Distribution of the k-th breakdown in a gate oxide

A gate oxide that tolerates k − 1 breakdown spots fails when the k-th spot forms. Its lifetime distribution follows from counting spots: we find the probability of n spots at a given time, convert it into the distribution of the k-th breakdown, and derive the slope of that distribution on a Weibull plot.

1. Premises and conventions

Consider a population of identical oxide samples, each held at constant voltage and temperature from time t = 0. A breakdown spot is a localized conducting path through the oxide. The time of the k-th breakdown, T_k, is the moment at which a sample acquires its k-th spot, wherever on the sample that spot lies. It is measured from the start of the stress. The cumulative failure fraction F_k(t) is the probability that T_k ≤ t, and ln is the natural logarithm.

Premise A. A sample has no spots at t = 0, and a spot stays once it has formed.

Premise B. Spots form independently. The numbers formed in non-overlapping time intervals, or in non-overlapping parts of the area, are independent random variables. An existing spot therefore does not change the rate at which further spots form.

Premise C. Spots form one at a time. In a short interval during which a function X(t) grows by ΔX, the probability of one new spot is ΔX + o(ΔX), and that of two or more is o(ΔX). Here o(ΔX) denotes terms that vanish faster than ΔX.

Premise D. The function X is a power law,

X(t) = (t/τ)^β,   (1)

with the same positive constants τ and β for every sample. It is spread uniformly over the area, so a fraction a of the area has the function aX.

All results below rest on these four premises. Those called early-failure results also require X ≪ 1.

2. The number of spots

Because X rises monotonically with t, it can serve as the clock. Let P_n(X) be the probability that a sample has n spots. To first order in ΔX, a sample arrives at X + ΔX with n spots in one of two ways: it had n and gained none, or it had n − 1 and gained one. Premise B lets us multiply the probabilities within each case, and premise C supplies the factors:

P_n(X + ΔX) = P_n(X)(1 − ΔX) + P_(n−1)(X) ΔX + o(ΔX).

Subtract P_n(X), divide by ΔX and let ΔX → 0:

dP_n/dX = P_(n−1) − P_n.   (2)

Here P_(−1) = 0. By premise A, P_0(0) = 1 and P_n(0) = 0 for n ≥ 1.

Substituting P_n = exp(−X) Q_n reduces (2) to dQ_n/dX = Q_(n−1). The initial conditions give Q_0 = 1, and repeated integration from zero gives Q_1 = X, Q_2 = X²/2 and, by induction, Q_n = X^n/n!. Hence

P_n = exp(−X) X^n/n!,   (3)

which is the Poisson distribution. Its mean is

Σ(n≥1) n P_n = X exp(−X) Σ(n≥1) X^(n−1)/(n − 1)! = X,

so X is the cumulative mean number of spots per sample, and τ is the time at which that mean reaches one.

3. The k-th breakdown

Since spots do not disappear, the k-th breakdown has occurred by time t if and only if the sample has at least k spots at that time. The surviving samples are those with 0, 1, …, k − 1 spots. These cases exclude one another, so their probabilities add, and

F_k = 1 − exp(−X) S_k(X),  with S_k(X) = Σ(i=0 to k−1) X^i/i!.   (4)

Together with (1), this is the distribution of the k-th breakdown. Its first two cases are

F_1 = 1 − exp(−X),   F_2 = 1 − (1 + X) exp(−X).   (5)

The first is a Weibull distribution with shape β and scale τ. The two parameters of the first breakdown thus fix the distributions of all later breakdowns.

Differentiating the sum term by term reproduces all its terms except the last:

dS_k/dX = S_k − X^(k−1)/(k − 1)!.   (6)

Applying this to (4) gives dF_k/dX = exp(−X) X^(k−1)/(k − 1)! = P_(k−1). The samples that fail in the next interval are those that hold k − 1 spots and gain one more.

4. The Weibull slope

A Weibull plot shows W_k = ln[−ln(1 − F_k)] against ln t. Write W_k = ln H_k, where H_k = −ln(1 − F_k) is the cumulative hazard. From (4),

H_k = X − ln S_k.

By (6), its derivative is

h_k = dH_k/dX = X^(k−1)/[(k − 1)! S_k].   (7)

Equation (1) gives dX/d(ln t) = βX. The chain rule then yields the local Weibull slope,

s_k = dW_k/d(ln t) = βX h_k/H_k = β X^k/[(k − 1)! S_k H_k].   (8)

To find its early-failure value, note that H_k(0) = 0, so H_k(X) is the integral of h_k(u) from u = 0 to X. On that interval 1 ≤ S_k(u) ≤ S_k(X). Replacing S_k(u) in (7) by each of these bounds and integrating gives

X^k/(k! S_k) ≤ H_k ≤ X^k/k!.   (9)

Inserting (9) into (8) brackets the slope:

kβ/S_k ≤ s_k ≤ kβ.   (10)

As X → 0, S_k → 1 and the two bounds meet. The early-failure Weibull slope of the k-th breakdown is therefore

s_k → kβ.   (11)

In the same limit (9) gives F_k ≈ H_k ≈ X^k/k!, and the plot approaches the straight line

W_k ≈ kβ ln(t/τ) − ln k!.   (12)

By (9), the true curve lies below this line by at most ln S_k. That gap is at most X, because S_k is a partial sum of the series for exp(X).

For k = 1 the slope is β at every time. For k ≥ 2, S_k is strictly increasing, which makes the upper bound in (10) strict. Also, 1/h_k is then a constant plus negative powers of X with positive coefficients, so h_k increases with X. Its integral H_k is therefore smaller than X h_k, and (8) gives

β < s_k < kβ  for k ≥ 2 and X > 0.   (13)

As X → ∞, h_k → 1 and H_k/X → 1, so s_k → β. The plot of a later breakdown is thus curved, with slope kβ at early times and β at late times.

For the second breakdown, H_2 = X − ln(1 + X) = X²/2 − X³/3 + …, and

s_2 = βX²/[(1 + X)(X − ln(1 + X))] = 2β(1 − X/3 + …).   (14)

5. Lifetime at a target failure fraction

Choose a target fraction F and define L = −ln(1 − F). Since H_k rises monotonically from zero to infinity, the equation H_k(X) = L has a single root X_k. Inverting (1) gives the lifetime

t_k = τ X_k^(1/β).   (15)

For the first breakdown X_1 = L. For the k-th, the early-failure line (12) gives the estimate

t_k* = τ (k! L)^(1/(kβ)).   (16)

The upper bound in (9) means that X_k^k ≥ k! L, so t_k* never exceeds t_k.

For k = 2, put y = √(2L). The series for H_2 gives y = X_2(1 − X_2/3 + …), which inverts to X_2 = y(1 + y/3 + …). Consequently

t_2/t_2* = 1 + y/(3β) + ….   (17)

Dividing (16) by t_1 = τL^(1/β) gives the early-failure lifetime gain from tolerating one spot:

t_2/t_1 ≈ (2/L)^(1/(2β)).   (18)

This gain grows as the target fraction is lowered.

Now suppose that one point of the curve is known, with time t_r and cumulative hazard L_r > L. Integrating (13) over ln t from t_k to t_r gives β ln(t_r/t_k) < ln(L_r/L) < kβ ln(t_r/t_k), or

t_r (L/L_r)^(1/β) < t_k < t_r (L/L_r)^(1/(kβ)).   (19)

For k ≥ 2, a straight extrapolation from that point toward lower failure fractions underestimates the lifetime if it uses slope β, and overestimates it if it uses slope kβ.

6. Spots counted per transistor

Divide the same oxide area among M equal transistors, and let the circuit fail when any one transistor acquires its own k-th spot. By premise D each transistor has the mean count X/M. By premise B their survival probabilities multiply, so their cumulative hazards add:

H_circuit = M H_k(X/M) ≈ X^k/(k! M^(k−1)).   (20)

The last form requires X/M ≪ 1. The early-failure slope is again kβ. Setting H_circuit = L shows that the estimate (16) is multiplied by M^((k−1)/(kβ)). This factor is one for the first breakdown and exceeds one for k ≥ 2 and M > 1, since the k spots must now fall in the same transistor.

7. Numerical illustration: second breakdown in 1.5 nm SiO₂

Take a model of a 1.5 nm SiO₂ gate oxide that obeys premises A to D, with an assumed shape β = 1.1 and an assumed scale τ = 10000 s for the whole sample at the chosen stress. The oxide enters the equations through these two parameters, and the results are those of the model.

The early-failure slope of the second breakdown is 2β = 2.20. For each target fraction, we solve X_2 − ln(1 + X_2) = L and take the lifetimes from (15) and the local slope from (14).

F | t_1 (s) | t_2 (s) | t_2/t_1 | s_2
10⁻⁶ | 0.0351 | 25.7 | 732 | 2.199
10⁻⁴ | 2.31 | 209 | 90.5 | 2.190
0.01 | 153 | 1770 | 11.6 | 2.103
0.5 | 7170 | 1.60 × 10⁴ | 2.23 | 1.669

At the target F = 10⁻⁴, the mean count is X_2 = 0.0142, so the early-failure results apply. Equation (16) gives t_2* = 208.3 s, against t_2 = 209.2 s from the root. The root is longer by 0.43 %, in agreement with the term y/(3β) = 0.43 % of (17). Equation (18) estimates the gain as 90.2, against 90.5 in the table.

At the median, in the last row, the local slope has fallen to 1.67. Extrapolating from there to the same target by (19) gives 5.16 s with slope β and 287 s with slope 2β. The first is too short by a factor of 40.5, and the second is too long by a factor of 1.37.

Finally, divide the sample into M = 10000 transistors, each of which tolerates one spot. Solving M H_2(X/M) = L at the same target gives a lifetime 65.5 times t_2, close to the early-failure factor M^(1/(2β)) = 65.8. The model oxide thus reaches the failure fraction 10⁻⁴ after 2.31 s if the first spot is fatal, after 209 s if any two spots are fatal, and after 1.37 × 10⁴ s if two spots must lie in the same transistor.

The Weibull ordinate W = ln[−ln(1 − F)] is plotted against time for these three failure criteria, with β = 1.1, τ = 10000 s and M = 10000; the curves cross the horizontal line for F = 10⁻⁴ at the three lifetimes just found. The first breakdown gives a straight line of slope β, while the second follows the early-failure line (12), of slope 2β, and then bends toward the first as the mean count X approaches and passes one. When the spots are counted per transistor, X/M stays small throughout, so the curve keeps a slope close to 2β and is shifted to longer times.

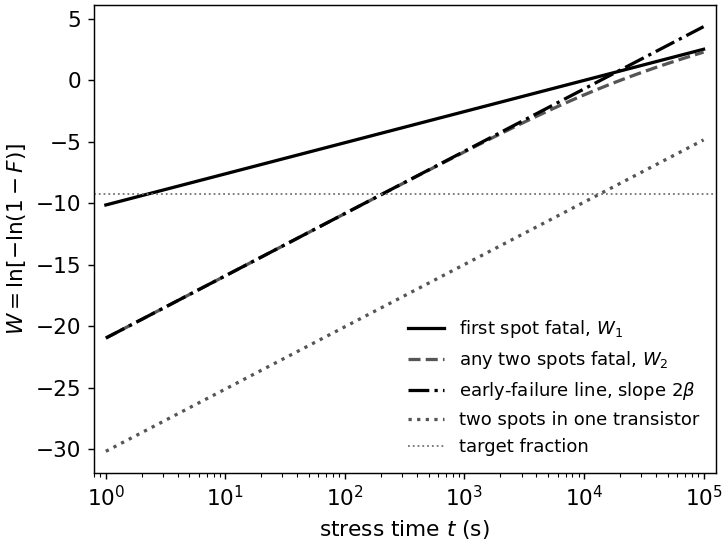

